## Worked problem: apparent trap energy in a self-heated GaN-on-diamond transistor

### Statement

A model GaN high-electron-mobility transistor on a diamond substrate contains one species of electron trap near its two-dimensional electron gas. A bias pulse fills the traps. From the time $t=0$ onward the device is held at a measuring bias, where it dissipates a power $P$ per unit gate width, and the drain current recovers as the traps empty. The transient is recorded at several base-plate temperatures $T_0$, and each record yields an emission rate $e_n$. The data are as follows.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Central base-plate temperature | $T_0$ | 400 K | given |
| Ends of the temperature window | $T_{01}$, $T_{02}$ | 360 K, 440 K | given |
| Power per gate width | $P$ | 3 W/mm | given |
| Thermal resistance, channel to base plate | $R_{\mathrm{th}}$ | 5 K mm/W | assumed |
| Trap depth below the conduction band | $E_a=E_c-E_T$ | 0.9 eV | assumed |
| Capture cross-section | $\sigma$ | 10⁻¹⁵ cm² | assumed |
| Electron effective mass | $m^*$ | 0.2 $m_e$ | assumed |

Here $m_e$ is the free-electron mass, and $k$ denotes Boltzmann's constant. The numerical results belong to the model defined by these values and by four premises.

1. The channel and the traps share one temperature, $T=T_0+\Delta T$, with $\Delta T=R_{\mathrm{th}}P$. The rise $\Delta T$ is constant during each transient and is the same at every base-plate temperature.
2. The traps exchange electrons with a parabolic conduction band that has two spin states and obeys Boltzmann statistics at the position of the traps. The parameters $E_a$, $\sigma$ and $m^*$ are independent of temperature, and $\sigma$ is independent of the electron energy. The empty and filled states of a trap have equal statistical weights.
3. During the recovery no electrons are recaptured, and the emission rate keeps the value that it has in equilibrium at the temperature $T$, independent of the electric field.
4. The deficit of drain current is proportional to the trapped charge. The transient is treated in the limit of small amplitude, so that it leaves $P$ unchanged.

An analyst ignores the self-heating and plots $\ln(e_n/T_0^2)$ against $1/(kT_0)$.

**(a)** Derive the emission rate and the form of the transient. Find the time constant at the central temperature with and without self-heating.

**(b)** Derive the apparent energy $E_{\mathrm{app}}$, defined as minus the local slope of the analyst's plot, and evaluate it at the central temperature.

**(c)** Find the apparent cross-section given by the intercept of the tangent at that point.

**(d)** Find the energy given by the straight line through the two ends of the window, and determine how far the plot departs from that line.

**(e)** Recover the true energy. What is obtained if the correction uses a thermal resistance that is too low or too high by 20 %?

**(f)** Find the largest power for which the uncorrected energy at the central temperature lies within 1 % of $E_a$.

### Solution

#### (a) Emission rate and transient

Let $f$ be the probability that a trap is filled and $C$ the capture rate of an empty trap. Then

$$\frac{df}{dt}=C\,(1-f)-e_n f. \tag{1}$$

An electron of kinetic energy $\varepsilon$ has the speed $v=\sqrt{2\varepsilon/m^*}$, and the density of states per unit volume is $g=(2m^*)^{3/2}\sqrt{\varepsilon}/(2\pi^2\hbar^3)$. Their product is $vg=2m^*\varepsilon/(\pi^2\hbar^3)$. In equilibrium with the Fermi level $E_F$, the capture rate is the cross-section times the electron flux summed over the band:

$$C=\sigma\int_0^\infty vg\,\exp\!\left(-\frac{E_c+\varepsilon-E_F}{kT}\right)d\varepsilon=\gamma\sigma T^2\exp\!\left(-\frac{E_c-E_F}{kT}\right),\qquad \gamma=\frac{2m^*k^2}{\pi^2\hbar^3}.$$

In equilibrium the right side of Eq. (1) vanishes, and the Fermi distribution gives $(1-f)/f=\exp[(E_T-E_F)/kT]$. The Fermi level cancels from $e_n=C(1-f)/f$, which leaves

$$e_n=\gamma\sigma T^2\exp\!\left(-\frac{E_a}{kT}\right). \tag{2}$$

During the recovery $C=0$ by premise 3, so $f$ decays as $\exp(-t/\tau)$ with $\tau=1/e_n$. By premise 4 the drain current is

$$I_D(t)=I_\infty-\delta I\,\exp(-t/\tau),$$

where $I_\infty$ is the final current and $\delta I$ the initial deficit. The logarithmic derivative $dI_D/d\ln t=\delta I\,(t/\tau)\exp(-t/\tau)$ peaks at $t=\tau$. The position of this peak therefore measures $e_n$ at the temperature of the traps.

The temperature rise is

$$\Delta T=5\ \mathrm{K\,mm/W}\times 3\ \mathrm{W/mm}=15\ \mathrm{K},$$

so at the central point $T$ = 415 K, $kT$ = 35.76 meV and $E_a/kT$ = 25.17. The assumed mass gives $\gamma$ = 6.00 × 10²⁰ cm⁻² s⁻¹ K⁻². Multiplication by $\sigma$ in cm² and by $T^2$ in K² yields a rate, $\gamma\sigma T^2$ = 1.03 × 10¹¹ s⁻¹. Equation (2) then gives

$$e_n=1.22\ \mathrm{s^{-1}},\qquad \tau=0.823\ \mathrm{s}.$$

Without self-heating, Eq. (2) is evaluated at $T_0$ and gives $\tau$ = 2.28 s. The ratio of the two rates is

$$\frac{e_n(T)}{e_n(T_0)}=\left(\frac{T}{T_0}\right)^2\exp\!\left(\frac{E_a\,\Delta T}{kT_0T}\right)=2.77. \tag{3}$$

#### (b) Apparent energy

Write $x=1/(kT_0)$ and $y=\ln(e_n/T_0^2)$ for the coordinates of the plot. Inside logarithms, $e_n/T_0^2$ and $\gamma\sigma$ are expressed in s⁻¹ K⁻². The measured rate is that of Eq. (2) at $T=T_0+\Delta T$, so

$$y=\ln(\gamma\sigma)+2\ln\frac{T}{T_0}-\frac{E_a}{kT}. \tag{4}$$

For $\Delta T=0$ this is the straight line $y=\ln(\gamma\sigma)-E_a x$. In general, since $dx/dT_0=-1/(kT_0^2)$,

$$E_{\mathrm{app}}=-\frac{dy}{dx}=kT_0^2\,\frac{dy}{dT_0}.$$

A constant $\Delta T$ means $dT/dT_0=1$, and Eq. (4) gives

$$\frac{dy}{dT_0}=\frac{2}{T}-\frac{2}{T_0}+\frac{E_a}{kT^2}.$$

Multiplying by $kT_0^2$, we obtain, under premises 1–4,

$$\boxed{E_{\mathrm{app}}=E_a\left(\frac{T_0}{T}\right)^2+2kT_0\left(\frac{T_0}{T}-1\right)} \tag{5}$$

The first term comes from the wrong abscissa: an interval of $1/T_0$ corresponds to an interval of $1/T$ that is $(T_0/T)^2$ times as long. The second comes from the wrong ordinate: division by $T_0^2$ leaves the factor $(T/T_0)^2$ uncancelled, and this factor varies along the plot.

With the abbreviation $r=T_0/T$, the error factorises:

$$E_a-E_{\mathrm{app}}=(1-r)\left[E_a(1+r)+2kT_0\right]. \tag{6}$$

For $\Delta T>0$ we have $0<r<1$, so both factors are positive and the apparent energy lies below the true one. Equation (3) shows the same thing: its right side grows as $T_0$ falls, so heating lifts the cold end of the plot more than the hot end and flattens it.

At the central point $r$ = 0.96386, $r^2$ = 0.92902 and $2kT_0$ = 0.06894 eV. Hence

$$E_{\mathrm{app}}=0.9\ \mathrm{eV}\times 0.92902-0.06894\ \mathrm{eV}\times 0.03614=0.8336\ \mathrm{eV}.$$

The energy is too low by 66.4 meV, or 7.4 %. The abscissa contributes 63.9 meV of this error and the ordinate 2.5 meV.

Inserting $r=1-\Delta T/T_0+\dots$ in Eq. (6) gives, to first order in $\Delta T/T_0$,

$$\frac{E_a-E_{\mathrm{app}}}{E_a}\simeq 2\left(1+\frac{kT_0}{E_a}\right)\frac{\Delta T}{T_0}.$$

At this order the relative temperature rise, here 3.75 %, is multiplied by 2.08 and gives a relative energy error of 7.8 %.

#### (c) Apparent cross-section

The analyst identifies the tangent to the plot with the line $\ln(\gamma\sigma_{\mathrm{app}})-E_{\mathrm{app}}x$. At the point of contact, therefore, $\ln(\gamma\sigma_{\mathrm{app}})=y+E_{\mathrm{app}}/(kT_0)$. Equation (5) can be written as

$$\frac{E_{\mathrm{app}}}{kT_0}=r\,\frac{E_a}{kT}-2(1-r).$$

Adding Eq. (4), in which $\ln(T/T_0)=-\ln r$, gives

$$\ln\frac{\sigma_{\mathrm{app}}}{\sigma}=-(1-r)\frac{E_a}{kT}-2\left(\ln r+1-r\right). \tag{7}$$

The first term equals -0.9096, and the second, with its sign, equals 0.0013. Thus $\sigma_{\mathrm{app}}/\sigma$ = 0.403 and $\sigma_{\mathrm{app}}$ = 4.03 × 10⁻¹⁶ cm². Both trap parameters come out too small. Inserted together in Eq. (2) at the temperature $T_0$, they nevertheless reproduce the measured rate, because the tangent passes through the measured point.

#### (d) A finite temperature window

Equations (2), (4) and (5) give the following values at the ends and the centre of the window.

| $T_0$ (K) | $T$ (K) | $\tau$ (s) | $x$ (eV⁻¹) | $y$ | $E_{\mathrm{app}}$ (eV) |
|---|---|---|---|---|---|
| 360 | 375 | 14.8 | 32.235 | -14.464 | 0.8270 |
| 400 | 415 | 0.823 | 29.011 | -11.788 | 0.8336 |
| 440 | 455 | 0.0749 | 26.374 | -9.582 | 0.8391 |

Label the ends by $i=1,2$, with $T_i=T_{0i}+\Delta T$ and $r_i=T_{0i}/T_i$. Since $T_2-T_1=T_{02}-T_{01}$, the coordinate differences are

$$y_2-y_1=2\ln\frac{r_1}{r_2}+\frac{E_a\,(T_{02}-T_{01})}{kT_1T_2},\qquad x_1-x_2=\frac{T_{02}-T_{01}}{kT_{01}T_{02}}.$$

Their quotient is the energy given by the chord:

$$E_{\mathrm{ch}}=E_a r_1r_2+\frac{2kT_{01}T_{02}}{T_{02}-T_{01}}\ln\frac{r_1}{r_2}=0.8330\ \mathrm{eV}. \tag{8}$$

The bending of the plot follows from the derivative of Eq. (5),

$$\frac{dE_{\mathrm{app}}}{dT_0}=\frac{2\Delta T}{T^2}\left(rE_a-k\,\Delta T\right).$$

The bracket is positive at $T_{01}$ and increases with $T_0$, so it is positive throughout the window. Because $x$ falls as $T_0$ rises, $d^2y/dx^2=-dE_{\mathrm{app}}/dx$ is positive. The plot is thus convex and lies below its chord.

The vertical gap is largest where the tangent is parallel to the chord, that is, where $E_{\mathrm{app}}=E_{\mathrm{ch}}$. Solving this condition numerically with Eq. (5) gives $T_0$ = 396 K. There the gap is

$$\delta y=y_1-E_{\mathrm{ch}}(x-x_1)-y=0.0089.$$

A line parallel to the chord and lower by $\delta y/2$ stays within $\delta y/2$ of the plot over the whole window. It reproduces every emission rate to within 0.45 %, although its slope underestimates $E_a$ by 7.4 %. A plot that is straight to this precision is therefore no proof that self-heating is absent.

#### (e) Recovering the true energy

When $\Delta T$ is known, Eq. (5) can be solved for the trap depth:

$$E_a=\frac{E_{\mathrm{app}}+2kT_0(1-r)}{r^2}. \tag{9}$$

The numerator is 0.8361 eV, and division by $r^2$ = 0.92902 returns 0.900 eV. Equivalently, one plots $\ln(e_n/T^2)$ against $1/(kT)$, which by Eq. (2) is a straight line of slope $-E_a$. The first and last rows of the table, replotted in this way, give 0.900 eV.

Suppose now that the correction uses an estimated rise $\Delta T'$, so that the traps are assigned the temperature $T'=T_0+\Delta T'$. The remaining offset $T-T'=\Delta T-\Delta T'$ is again constant. The derivation of Eq. (5) made no use of the sign of the offset, so it applies with $T'$ in place of $T_0$:

$$E'_{\mathrm{app}}=E_a\left(\frac{T'}{T}\right)^2+2kT'\left(\frac{T'}{T}-1\right). \tag{10}$$

A thermal resistance too low by 20 % gives $T'$ = 412 K and $E'_{\mathrm{app}}$ = 0.887 eV. One too high by the same fraction gives $T'$ = 418 K and $E'_{\mathrm{app}}$ = 0.914 eV. Undercorrection leaves the energy 13.5 meV too low, and overcorrection makes it 13.6 meV too high.

#### (f) Largest admissible power

Let $\eta$ be the tolerated relative error. By Eq. (5), $E_{\mathrm{app}}$ increases with $r$ at fixed $T_0$, while $r$ decreases with $\Delta T$. The error therefore grows monotonically with the power and reaches its limit when $E_{\mathrm{app}}=(1-\eta)E_a$. This condition is a quadratic equation,

$$E_a r^2+2kT_0\,r-\left[2kT_0+(1-\eta)E_a\right]=0,$$

whose positive root is

$$r_\eta=\frac{\sqrt{(E_a+kT_0)^2-\eta E_a^2}-kT_0}{E_a}. \tag{11}$$

For $\eta$ = 1 % the root is $r_\eta$ = 0.99517. The corresponding temperature rise and power are

$$\Delta T_{\max}=T_0\left(\frac{1}{r_\eta}-1\right)=1.94\ \mathrm{K},\qquad P_{\max}=\frac{\Delta T_{\max}}{R_{\mathrm{th}}}=0.388\ \mathrm{W/mm}.$$

To meet this tolerance without a temperature correction, the model transistor must be measured at a power lower than the stated one by a factor of at least 7.7.

The uncorrected energy falls almost linearly with the power, a little more slowly than the first-order result of part (b), as the figure shows for $T_0$ = 400 K, $R_{\mathrm{th}}$ = 5 K mm/W and $E_a$ = 0.9 eV. It leaves the 1 % tolerance at the marked power $P_{\max}$. The two curves from Eq. (10), corrected with a thermal resistance too low or too high by 20 %, lie below and above $E_a$, respectively, and depart from it only about one fifth as fast.

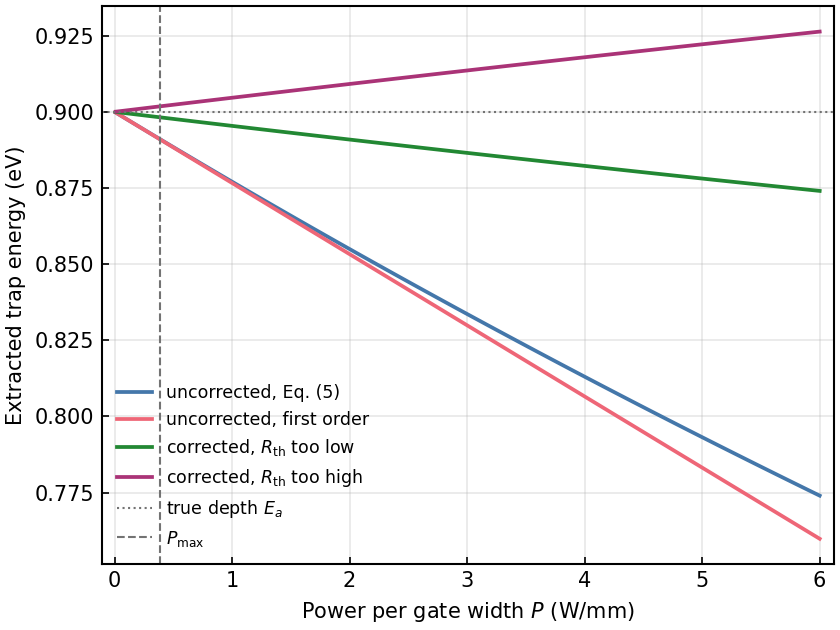

